Dear colleague,

The breakdown voltage of your 4H-SiC p-i-n diode rises with temperature if phonon scattering alone sets the temperature dependence of impact ionisation. The problem below turns that premise into a coefficient in volts per kelvin.

PROBLEM

A 4H-SiC p-i-n diode has an i-layer of fixed width W = 10 µm. The field F in it is uniform, and the p and n regions carry no voltage drop. BV is the magnitude of the full potential drop across the i-layer at breakdown, built-in part included. Electrons and holes share one ionisation coefficient, the number of ionising events per carrier and unit path:

α = A exp[−Eᵢ/(eλF)]

Here e > 0 is the elementary charge, F is a magnitude, and λ is the mean free path between phonon collisions. The data are:

• prefactor A = 10⁶ cm⁻¹ (assumed, constant)
• threshold energy Eᵢ = 1.5 E_g (assumed factor), with the band gap E_g = 3.26 eV (compiled value, Deguchi 2016), both held constant in temperature
• low-temperature mean free path λ₀ = 4 nm (assumed)
• one effective phonon of energy ħω = 100 meV (assumed)

Find (a) BV at T = 450 K, (b) its relative and absolute temperature coefficients there, and (c) its rise on heating to 500 K.

SOLUTION

Step 1: mean free path. Let the phonon occupation be N = 1/[exp(ħω/k_BT) − 1]. Take emission at a rate proportional to N + 1 and absorption at a rate proportional to N, with the same constant of proportionality, and a carrier speed independent of T. The total rate is then proportional to 2N + 1, so

λ = λ₀/(2N + 1) = λ₀ tanh(ħω/2k_BT)

At 450 K, ħω/(k_BT) = 2.58, which gives

λ = 4 nm × tanh(1.29) = 3.44 nm

Step 2: breakdown condition. Let electrons travel towards +x and enter at x = 0 with current density J₀, while no holes enter at x = W. Let Jₙ and Jₚ be the magnitudes of the two current densities. In steady state their sum J does not depend on x. With impact ionisation as the sole generation process in the layer, and no recombination,

dJₙ/dx = α(Jₙ + Jₚ) = αJ

Integrating from 0 to W, with Jₙ(0) = J₀ and Jₙ(W) = J, gives J − J₀ = αWJ, or

J/J₀ = 1/(1 − αW)

The multiplication diverges as αW rises to 1. Breakdown is therefore αW = 1.

Step 3: breakdown voltage. Put α into this condition and take the logarithm; a positive, finite F requires AW > 1:

Eᵢ/(eλF) = ln(AW)

BV = FW = EᵢW/[eλ ln(AW)]

The threshold energy is Eᵢ = 1.5 × 3.26 eV = 4.89 eV, so Eᵢ/e = 4.89 V. The product AW is 1000, and its logarithm is 6.91. Hence

F = 4.89 V / (3.44 nm × 6.91) = 2.06 × 10⁶ V/cm

(a) BV = FW = 2060 V

Step 4: temperature coefficient. In BV, the mean free path is the one factor that depends on T, so BV is proportional to 1/λ. Set u = ħω/(2k_BT). Then

(1/BV) dBV/dT = −d ln(tanh u)/dT

The two factors of the chain rule are

d ln(tanh u)/du = 1/(sinh u cosh u) = 2/sinh 2u

du/dT = −ħω/(2k_BT²)

Their product, with the minus sign in front, is

(1/BV) dBV/dT = [ħω/(k_BT²)] / sinh(ħω/k_BT)

This is positive, since sinh is positive for a positive argument. Heating shortens λ, and a larger field is then needed to keep the energy eλF at its breakdown value. W, A, Eᵢ and λ₀ have dropped out: as long as they are constants with AW > 1, they set the volts but not the fractional change.

(b) With the numbers inserted,

(1/BV) dBV/dT = (2.58 / 450 K) / sinh(2.58) = 8.75 × 10⁻⁴ K⁻¹

dBV/dT = 8.75 × 10⁻⁴ K⁻¹ × 2060 V = 1.80 V/K

Step 5: finite heating. Because BV is proportional to 1/λ, two temperatures are linked by a ratio:

BV(T₂)/BV(T₁) = tanh(ħω/2k_BT₁)/tanh(ħω/2k_BT₂)

For T₁ = 450 K and T₂ = 500 K the ratio is 1.046, so BV(T₂) = 2155 V.

(c) The rise is 94.8 V. The slope from (b), multiplied by the interval of 50 K, gives 90.1 V. That is less than the full rise, so use the ratio when you compare readings at these two temperatures.

The breakdown voltage BV is plotted against temperature, together with the tangent at 450 K that has the slope from (b); W = 10 µm, A = 10⁶ cm⁻¹, Eᵢ = 4.89 eV, λ₀ = 4 nm and ħω = 100 meV are held fixed. The curve is almost flat at the cold end and steepens on heating, so it lies above the tangent on both sides of 450 K.

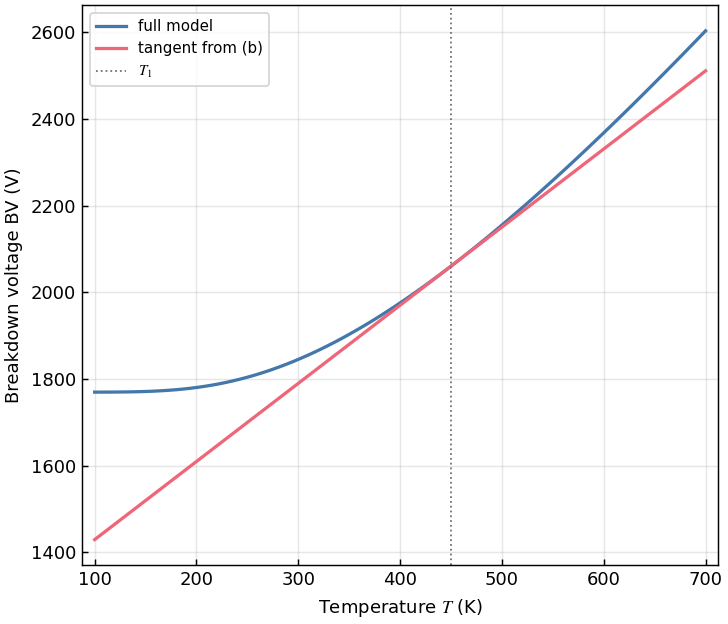

These voltages and coefficients belong to the model with its assumed parameters. To test it on your diode, compare the measured ratio BV(T₂)/BV(T₁) with 1.046: within the model, that number depends on ħω and the two temperatures alone.